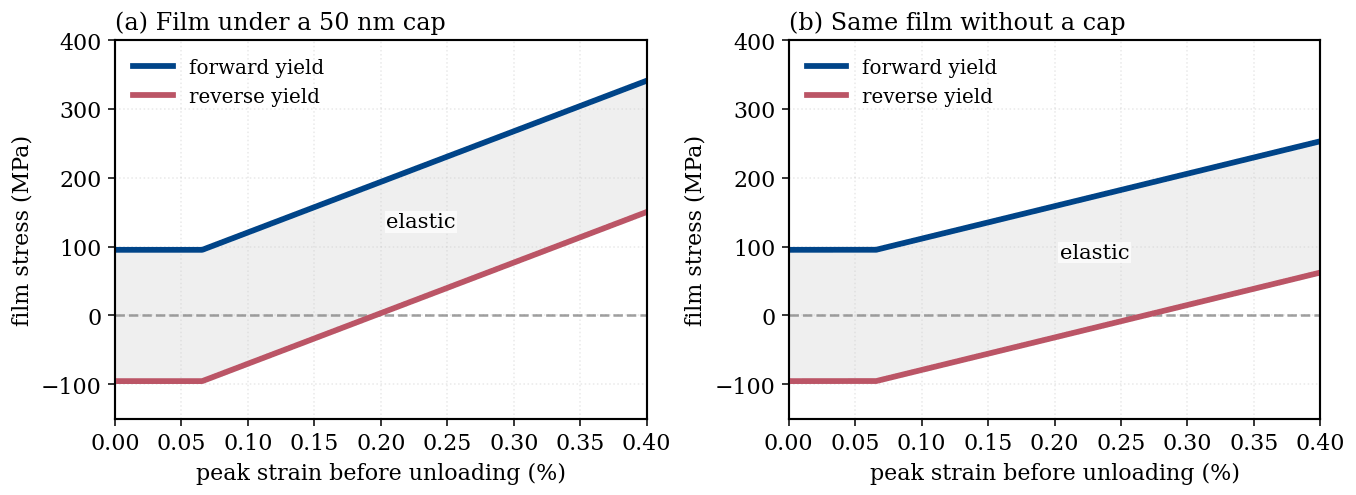

The red line isn't the path your film follows while unloading. The horizontal axis is the *peak* strain, so each position along it is a separate test. To unload a film stretched beyond the blue line's kink, stay at its peak strain and drop vertically from blue to red. In (a), the red line's zero crossing therefore marks the peak strain beyond which a film starts to slip backwards while still in tension.

You can still get the actual strain at which such a film starts slipping back, though it isn't plotted:

1. Read off the strain at the kink. A film loaded just that far has gone elastically from zero stress to forward yield.
2. On the left, zero stress lies halfway up the grey band. Crossing the whole band thus takes twice the kink strain, and the band keeps its height all the way across.
3. Subtract that doubled strain from the peak strain.

For a 0.40% peak you should land near 0.27%.

Now repeat it in (b): same answer, at a much lower stress. In this model of a copper-like film, friction on the slip planes sets the band's height. Dislocations stored at the interfaces push back and lift the band. The cap adds to that lift, but doesn't change how much strain you must remove.